# Lorentzian spectrum of two-state random telegraph noise

A single trap near the channel of a transistor switches the drain current between two levels. This guide derives the noise spectrum of that current from the two switching rates. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The trap is empty ($n=0$) or filled with one electron ($n=1$). The drain current is
$$I(t)=I_0-\Delta I\,n(t),$$
with constant $I_0$ and constant step height $\Delta I>0$.
2. An empty trap captures an electron during a short interval $h$ with probability $h/\tau_c+o(h)$. A filled trap emits its electron with probability $h/\tau_e+o(h)$. Both probabilities are independent of the earlier history.
3. The times $\tau_c$ and $\tau_e$ are constant, finite and positive, and the process is stationary.
4. Angle brackets denote the ensemble average. With $\delta I=I-\langle I\rangle$, the autocovariance at delay $s$ is $C(s)=\langle\delta I(t)\,\delta I(t+s)\rangle$.
5. The spectrum $S(f)$ is one-sided: it is defined for $f>0$, and its integral over positive frequencies is the variance of the current.

Premise 2 fixes the meaning of the two times. Let $Q(t)$ be the probability that a trap, empty at time zero, has stayed empty until $t$. Then $dQ/dt=-Q/\tau_c$ and $Q(0)=1$, so $Q=e^{-t/\tau_c}$. The mean duration of an empty interval is
$$\int_0^\infty Q(t)\,dt=\tau_c .$$
Thus $\tau_c$ is the mean time to capture, spent in the empty state. The same argument makes $\tau_e$ the mean time to emission, spent in the filled state.

## Step 1: How often is the trap filled?

Let $p$ be the probability that the trap is filled. Capture raises it and emission lowers it:
$$\frac{dp}{dt}=\frac{1-p}{\tau_c}-\frac{p}{\tau_e}.$$

**Predict:** Which of the two times appears in the numerator of the stationary $p$?

Stationarity sets the left side to zero, so $(1-p)\,\tau_e=p\,\tau_c$ and
$$p=\frac{\tau_e}{\tau_c+\tau_e},\qquad 1-p=\frac{\tau_c}{\tau_c+\tau_e}.$$
The emission time is in the numerator, because it is the mean time spent filled.

Since $n$ takes the values 0 and 1, $n^2=n$. Its variance is therefore $\langle n^2\rangle-\langle n\rangle^2=p-p^2=p(1-p)$, and the variance of the current is
$$C(0)=\Delta I^2\,p(1-p)=\Delta I^2\,\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}.$$

## Step 2: How does the trap forget its state?

Let $P(s)$ be the probability that the trap is filled at time $t+s$, given that it was filled at time $t$. It need not have stayed filled in between.

**Predict:** What are $P(0)$ and the limit of $P(s)$ at long delay?

Over a further short interval $h$, a filled trap may emit and an empty one may capture:
$$P(s+h)=P(s)\left(1-\frac{h}{\tau_e}\right)+[1-P(s)]\frac{h}{\tau_c}+o(h).$$
Subtract $P(s)$, divide by $h$ and let $h\to0$:
$$\frac{dP}{ds}=\frac{1}{\tau_c}-\gamma P,\qquad \gamma=\frac1{\tau_c}+\frac1{\tau_e}=\frac{\tau_c+\tau_e}{\tau_c\tau_e}.$$
The constant solution is $1/(\gamma\tau_c)=\tau_e/(\tau_c+\tau_e)=p$. The deviation $P-p$ obeys $d(P-p)/ds=-\gamma(P-p)$, and it starts from $P(0)-p=1-p$. Hence
$$P(s)=p+(1-p)\,e^{-\gamma s},\qquad s\ge0.$$
The probability starts at 1 and tends to the stationary value $p$. The two rates add in $\gamma$, because an excess $P-p$ both raises the loss by emission, by $(P-p)/\tau_e$, and lowers the gain by capture, by $(P-p)/\tau_c$.

## Step 3: The autocovariance

**Predict:** Which of the four combinations of initial and final states contribute to $\langle n(t)n(t+s)\rangle$?

The product is 1 when both occupations are 1, and 0 otherwise. One combination contributes:
$$\langle n(t)n(t+s)\rangle=p\,P(s).$$
Subtracting the squared mean gives
$$p\,P(s)-p^2=p\left[p+(1-p)e^{-\gamma s}\right]-p^2=p(1-p)e^{-\gamma s}.$$
The current deviation is $\delta I=-\Delta I\,(n-p)$. Its sign cancels in the product of two deviations, so
$$C(s)=\Delta I^2\,p(1-p)\,e^{-\gamma s},\qquad s\ge0.$$
Stationarity gives $C(-s)=C(s)$, which extends the result to $C(s)=\Delta I^2p(1-p)e^{-\gamma|s|}$.

## Step 4: From time to frequency

The autocovariance is absolutely integrable, so the Wiener–Khinchin theorem for stationary processes gives the two-sided spectrum as its Fourier transform:
$$S_2(f)=\int_{-\infty}^{\infty}C(s)e^{-2\pi i f s}\,ds
=2\int_0^\infty C(s)\cos(2\pi fs)\,ds .$$
The second form follows because $C$ is even. The one-sided spectrum combines the equal contributions at $f$ and $-f$:
$$S(f)=2S_2(f)=4\int_0^\infty C(s)\cos(2\pi fs)\,ds .$$

**Predict:** An exponential is about to be transformed. With what power of $f$ will the result fall at high frequency?

Write $\omega=2\pi f$ and take the cosine as the real part of $e^{i\omega s}$. Since $\gamma>0$, the upper limit contributes zero:
$$\int_0^\infty e^{-\gamma s}\cos(\omega s)\,ds
=\operatorname{Re}\frac{1}{\gamma-i\omega}
=\operatorname{Re}\frac{\gamma+i\omega}{\gamma^2+\omega^2}
=\frac{\gamma}{\gamma^2+\omega^2}.$$
Therefore
$$S(f)=4\Delta I^2\,\frac{p(1-p)\,\gamma}{\gamma^2+(2\pi f)^2}.$$
The numerator simplifies:
$$p(1-p)\gamma=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\,\frac{\tau_c+\tau_e}{\tau_c\tau_e}=\frac1{\tau_c+\tau_e}.$$
This gives the spectrum in terms of the two mean times:
$$\boxed{S(f)=\frac{4\Delta I^2}{(\tau_c+\tau_e)\left[\left(\dfrac1{\tau_c}+\dfrac1{\tau_e}\right)^2+(2\pi f)^2\right]}}$$

For $2\pi f\gg\gamma$ the bracket tends to $(2\pi f)^2$, so the spectrum falls as $1/f^2$. For $f\to0$ it tends to the plateau
$$S_0=\frac{4\Delta I^2}{(\tau_c+\tau_e)\gamma^2}.$$
It reaches half the plateau where $2\pi f=\gamma$, which defines the corner frequency
$$f_c=\frac{\gamma}{2\pi}.$$

## Step 5: Noise power in a band

**Predict:** Integrate $S$ from zero to infinity. Which earlier result must reappear?

Integrate first to a finite band edge $B$. With $u=2\pi f/\gamma$ and $df=\gamma\,du/(2\pi)$,
$$\int_0^B S(f)\,df
=\frac{4\Delta I^2}{(\tau_c+\tau_e)\gamma^2}\,\frac{\gamma}{2\pi}\int_0^{2\pi B/\gamma}\frac{du}{1+u^2}
=\frac{2\Delta I^2}{\pi(\tau_c+\tau_e)\gamma}\arctan\frac{2\pi B}{\gamma}.$$
As $B\to\infty$, the arctangent tends to $\pi/2$. Inserting $\gamma$ then gives
$$\boxed{\int_0^\infty S(f)\,df=\frac{\Delta I^2}{(\tau_c+\tau_e)\gamma}=\Delta I^2\,\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}}$$
This is the variance $C(0)$ from Step 1, as the one-sided convention requires. The fraction of the variance below $B$ is
$$\eta(B)=\frac2\pi\arctan\frac{B}{f_c}.$$

**Predict:** At fixed $\Delta I$, which ratio $\tau_c/\tau_e$ gives the largest total noise power?

Completing the square gives $p(1-p)=\tfrac14-\left(p-\tfrac12\right)^2$. The maximum lies at $p=\tfrac12$, hence at $\tau_c=\tau_e$, and the total power there is $\Delta I^2/4$.

## Step 6: Reading the spectrum backwards

Suppose that $S_0$, $f_c$ and $\Delta I$ are known.

**Predict:** Can the capture time be told from the emission time?

The corner gives $\gamma=2\pi f_c$. The plateau then gives the sum of the times,
$$\Sigma=\tau_c+\tau_e=\frac{4\Delta I^2}{S_0\gamma^2},$$
and the definition of $\gamma$ gives their product, $\tau_c\tau_e=\Sigma/\gamma$. The two times are therefore the roots of
$$x^2-\Sigma x+\frac{\Sigma}{\gamma}=0,\qquad
x_\pm=\frac{\Sigma\pm\sqrt{\Sigma^2-4\Sigma/\gamma}}{2}.$$
The roots carry no labels: exchanging $\tau_c$ and $\tau_e$ leaves $S(f)$ unchanged. If the roots differ, the filled fraction $p=\tau_e/\Sigma$ supplies the missing assignment.

## Numerical illustration: a microsecond border trap

Consider a model n-channel SiC MOSFET with one border trap, a defect in the gate oxide that exchanges electrons with the channel. The assumed parameters are a capture time of 3 µs, an emission time of 1 µs and a current step of 20 nA. The observation band runs from zero to 1 MHz. The results belong to this model.

**Predict:** Is the relaxation time $1/\gamma$ longer or shorter than the emission time?

It is shorter, since the capture rate adds to the emission rate. The formulas above give:

| Quantity | Value |
|---|---|
| Filled fraction $p$ | 0.250 |
| Relaxation time $1/\gamma$ | 0.750 µs |
| Corner frequency $f_c$ | 212 kHz |
| Plateau $S_0$ | 225 pA²/Hz |
| Spectrum at the band edge | 9.70 pA²/Hz |
| Total noise power | 75 nA² |
| Root-mean-square current noise | 8.66 nA |
| Fraction of the power within the band | 86.7 % |

The corner lies inside the observation band, so the band contains more than half of the total power: $\eta(f_c)=\tfrac12$, and $\eta$ increases with $B$.

The spectrum bends from its plateau into the $1/f^2$ fall around the corner frequency, where it lies a factor of two below the point at which the two limiting forms meet. The plot shows $S(f)$ and these limits for $\tau_c=$ 3 µs, $\tau_e=$ 1 µs and $\Delta I=$ 20 nA, with the corner and the band edge marked.

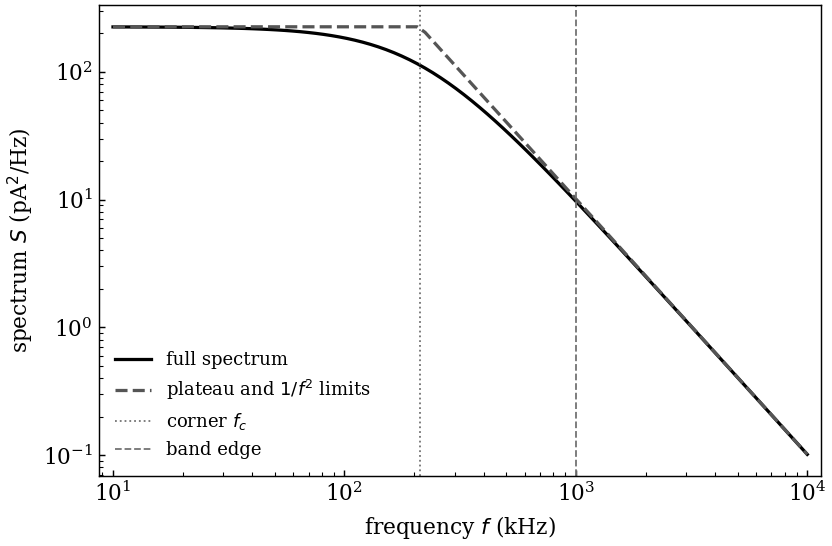

Reading the same spectrum backwards with the known current step returns the times 3 µs and 1 µs. The filled fraction in the table is below one half, which assigns the shorter time to emission and the longer one to capture.